Stratton energy-transport fluxes for a power-law relaxation time

The current density J and the energy flux S of hot electrons follow from two velocity moments of the Boltzmann equation. With a momentum relaxation time τ ∝ ε^r and a heated Maxwellian, both fluxes are fixed by one mobility μ(T) and the exponent r:

J = q n μ E + k ∇(μ n T) = q n μ E + μ k T ∇n + (1 + r) k μ n ∇T
S = −(5/2 + r)(k T/q) J − κ ∇T
κ = (5/2 + r)(k²/q) n μ T, with μ ∝ T^r

The derivation comes first, then the case r = −1 of the Chen-type hot-electron model for silicon, then a numerical illustration.

1. Conventions and premises

The carriers are electrons with charge −q, where q > 0. Position is x, velocity is v, speed is v = |v|, and ∇ without an index acts on position at fixed velocity. The letter r denotes the scattering exponent. E is the electric field, k is Boltzmann's constant, and T(x) is the electron temperature. The lattice temperature T_L is a separate quantity.

The distribution f(x, v) is normalised so that its integral over d³v is the density n(x). The fluxes are

Φ = ∫ v f d³v (particle flux)
J = −q Φ (electric current density)
S = ∫ v ε f d³v (flux of kinetic energy)

S contains no electrostatic potential energy.

The premises are:

(a) The band is isotropic and parabolic, ε = m v²/2, with a uniform effective mass m. The force on an electron is −qE. There is no magnetic field, and the state is steady.

(b) Split f into a part even in v and a part odd in v, f = f_e + f_o. The even part is a heated Maxwellian:

f_e = n (m/(2πkT))^(3/2) exp(−ε/(kT))

Both n and T may depend on position.

(c) The odd part of the collision term is −f_o/τ(ε), with

τ(ε) = τ_L (ε/(k T_L))^r

The constants τ_L and T_L are uniform in space. Thus τ_L is the relaxation time of an electron whose kinetic energy is k T_L.

(d) The exponent satisfies r > −5/2. Section 4 shows that the integrals for the fluxes then converge.

The odd part integrates to zero over velocity, and so does ε f_o. Density and mean kinetic energy therefore come from f_e alone: the density is n, and the mean kinetic energy per electron is 3kT/2. This fixes the meaning of T.

2. The odd part of the distribution

The steady Boltzmann equation is

v·∇f − (q/m) E·∇_v f = C[f]

where ∇_v is the gradient in velocity and C is the collision term. Each operation on the left reverses parity in v. The first multiplies by v, and the second differentiates once with respect to v. Acting on f_e, the left side therefore gives an odd function; acting on f_o, it gives an even one. Collecting the odd terms and using premise (c),

v·∇f_e − (q/m) E·∇_v f_e = −f_o/τ (1)

The Maxwellian depends on velocity through ε = m v²/2, so

∇_v f_e = −(m v/(kT)) f_e

Inserting this in (1) turns the field term into +(q/(kT)) E·v f_e. Solving for f_o gives

f_o = −τ v·[∇f_e + (qE/(kT)) f_e] (2)

No expansion in powers of E was made. The field enters (2) explicitly, and the temperature T of f_e may differ from T_L.

3. Both fluxes from one type of moment

The product v f_e is odd and integrates to zero, as does v ε f_e. Both fluxes therefore come from f_o. Treat them together by writing

Φ_j = ∫ v ε^j f_o d³v, j = 0 or 1

so that Φ_0 = Φ and Φ_1 = S.

Inserting (2) produces integrals over products of two velocity components. For an isotropic weight G(v), the average of cos²θ over the sphere is 1/3, and products of different components average to zero. Hence

∫ v_a v_b G d³v = (δ_ab/3) ∫ v² G d³v

Define the averages

K_j = (1/(3n)) ∫ v² τ ε^j f_e d³v

The factors v², τ and ε^j do not depend on position when v is held fixed. For τ this uses the uniformity of τ_L and T_L. The gradient acting on f_e can therefore be taken outside the integral:

Φ_j = −∇(n K_j) − (qE/(kT)) n K_j (3)

The quantity K_0 stands inside the gradient. This position will produce the temperature-gradient term in J.

4. The two averages

Let u = ε/(kT). The normalised Maxwellian weight in u is

(2/√π) √u exp(−u) du, u from 0 to infinity

Also v² = 2kTu/m and τ = τ_L (T/T_L)^r u^r. The average K_0, which is called D from here on, becomes

D = (2kT/(3m)) τ_L (T/T_L)^r (2/√π) ∫ u^(r + 3/2) exp(−u) du

The integral is Γ(5/2 + r). It converges at u = 0 when r + 3/2 > −1, which is premise (d). With √π/2 = Γ(3/2) and (3/2) Γ(3/2) = Γ(5/2),

D = (kT τ_L/m) (T/T_L)^r Γ(5/2 + r)/Γ(5/2) (4)

The average K_1 has one more factor ε = kTu, so its integral is kT Γ(7/2 + r) where D has Γ(5/2 + r). The recurrence Γ(z + 1) = z Γ(z) at z = 5/2 + r gives

K_1 = (5/2 + r) kT D (5)

This step produces the factor 5/2 + r in the energy flux. It is the mean energy, in units of kT, when electrons are weighted with τ v² instead of being counted equally. A larger r gives more weight to fast electrons and raises this mean.

The maximum moves to higher energy as r rises from −1 through 0 to 1 in the plot of the energy distribution weighted with τ v², u^(r + 3/2) exp(−u)/Γ(5/2 + r), with each curve normalised to unit area. For r = −1 the weighted distribution is the Maxwellian weight in u itself, so its mean is the ordinary mean kinetic energy, 3/2 in units of kT.

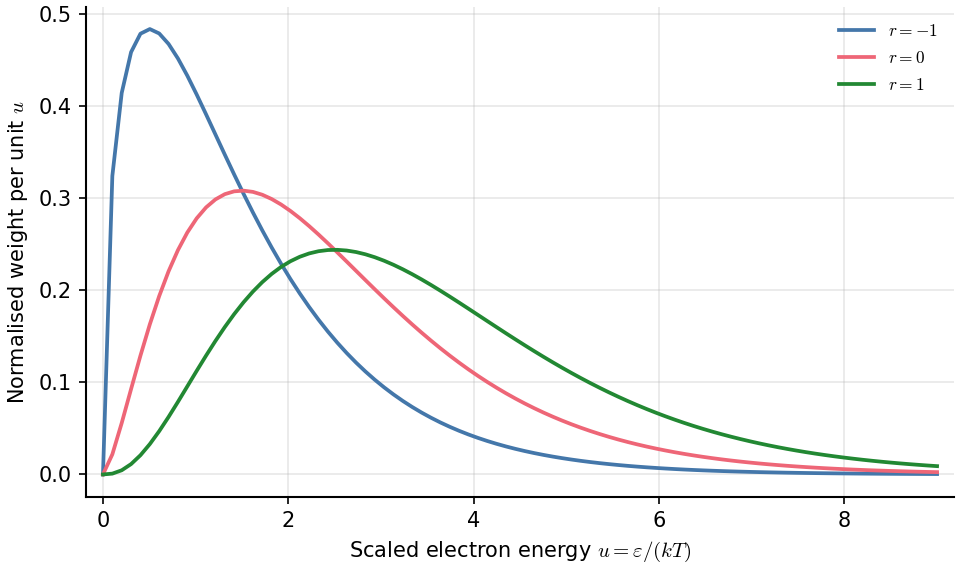

Now define the mobility. For uniform n and T, equation (3) with j = 0 gives Φ = −(qD/(kT)) n E, so J = −qΦ = q n (qD/(kT)) E. Comparing with J = q n μ E,

μ = qD/(kT) = μ_L (T/T_L)^r
μ_L = (q τ_L/m) Γ(5/2 + r)/Γ(5/2) (6)

This proves μ ∝ T^r. The first equality is an Einstein relation containing the electron temperature T.

5. The current density

Set j = 0 in (3), multiply by −q, and use (6):

J = q ∇(n D) + q n μ E

Since qD = μkT,

J = q n μ E + k ∇(μ n T) (7)

The product rule gives three terms from the gradient:

k ∇(μ n T) = μ k T ∇n + k μ n ∇T + k n T ∇μ

Because T_L and μ_L are uniform, μ ∝ T^r implies ∇μ = r μ ∇T/T. The last term is therefore r k μ n ∇T, and

J = q n μ E + μ k T ∇n + (1 + r) k μ n ∇T (8)

The 1 in the factor 1 + r comes from the explicit T, and the r comes from the temperature dependence of the mobility.

The signs can be checked on the diffusion term. With E = 0 and uniform T, (8) gives J = qD ∇n, hence Φ = −D ∇n. Electrons move toward lower density, and their current points the other way because their charge is negative.

6. The energy flux

Set j = 1 in (3) and insert (5):

S = −(5/2 + r) [∇(n D kT) + q n D E]

The field term contains qD = μkT. Applying the product rule to the first term separates the gradient of T:

S = −(5/2 + r) [kT ∇(nD) + kT n μ E + n D k ∇T]

By (7), the first two terms in the bracket add up to kT J/q. Hence

S = −(5/2 + r)(kT/q) J − κ ∇T (9)

κ = (5/2 + r) k n D = (5/2 + r)(k²/q) n μ T (10)

In the first term, −J/q is the particle flux Φ. The first term thus transports on average the energy (5/2 + r) kT per electron of net flow. The second term transports energy even when J = 0.

7. Which thermal conductivity is κ?

Equation (9) shows that κ relates S to −∇T under the condition J = 0. By (8), this condition requires the field

E = −(kT/q) ∇n/n − (1 + r)(k/q) ∇T

A different condition gives a different coefficient. Take E = 0 and uniform n. Then (8) leaves J = (1 + r) k μ n ∇T, and (9) becomes

S = −(5/2 + r)(1 + r)(k²/q) n μ T ∇T − κ ∇T = −(2 + r) κ ∇T

The two coefficients agree for r = −1, where the temperature gradient drives no current of its own.

With the electrical conductivity σ = q n μ, equation (10) also gives

κ/(σT) = (5/2 + r)(k/q)²

This ratio depends on the scattering exponent but not on n, T or μ_L.

8. The Chen-type case r = −1

The exponent r = −1 means τ ∝ 1/ε. Since Γ(3/2)/Γ(5/2) = 2/3, equation (6) gives

μ = μ_L T_L/T, with μ_L = 2qτ_L/(3m)

The mobility falls as the electrons heat up. The product μT stays constant, so the diffusion coefficient is independent of electron temperature:

D = D_L = μ_L k T_L/q

In (8) the factor 1 + r vanishes, leaving

J = q n μ E + q D_L ∇n (11)

The temperature still affects the current through μ in the drift term. The energy flux is

S = −(3/2)(kT/q) J − κ ∇T, with κ = (3/2) k n D_L (12)

Here κ depends on density but not on electron temperature. The energy carried per electron in the first term is 3kT/2, equal to the mean kinetic energy.

The odd part deserves a closer look for this exponent. Differentiating the Maxwellian in (2) gives

f_o/f_e = −τ v·[∇n/n + (u − 3/2) ∇T/T + qE/(kT)]

For r = −1, the product τv grows as 1/v toward zero speed. If the bracket does not vanish at u = 0, then f_e + f_o becomes negative for slow electrons in some directions. The premises therefore define finite flux moments, but they do not define a nonnegative distribution at every velocity. The moments stay finite because the velocity-space volume and the factor v in the flux suppress the low-speed region.

9. Numerical illustration

Consider one point in a model n-type layer for the silicon setting, with r = −1 and all quantities varying along x. The low-field mobility is an assumed parameter, μ_L = 1000 cm²/(V s) at T_L = 300 K. The results below belong to this model.

The local state is prescribed as follows:

Electron temperature: T = 1200 K
Density: n = 10¹⁷ cm⁻³
Field: E = −2.00 × 10⁴ V/cm
Density gradient: dn/dx = −n/L, with L = 100 nm
Temperature gradient: dT/dx = 5 K/nm

Step 1, coefficients. The mobility is μ = μ_L T_L/T = 250 cm²/(V s). The diffusion coefficient is D = μkT/q = 25.9 cm²/s. Equation (12) gives κ = 0.00535 W/(m K).

Step 2, current density. The two terms of (11) are

drift: q n μ E = −8.01 × 10⁴ A/cm²
diffusion: q D dn/dx = −4.14 × 10⁴ A/cm²

Their sum is J = −1.22 × 10⁵ A/cm². The negative sign means that the electrons move toward positive x. The temperature gradient adds no term because 1 + r = 0.

Step 3, energy flux. The two terms of (12) are

carried by the current: −(3/2)(kT/q) J = 1.89 × 10⁴ W/cm²
conducted: −κ dT/dx = −2680 W/cm²

The electrons flow toward the hotter side, while conduction transports energy toward the colder side. The carried part is the larger of the two in magnitude, and the total is

S = 1.62 × 10⁴ W/cm²

Dividing S by the particle flux −J/q gives a net transported energy of 133 meV per electron. The first term alone would give 3kT/2 = 155 meV; the difference is the energy conducted back down the temperature gradient.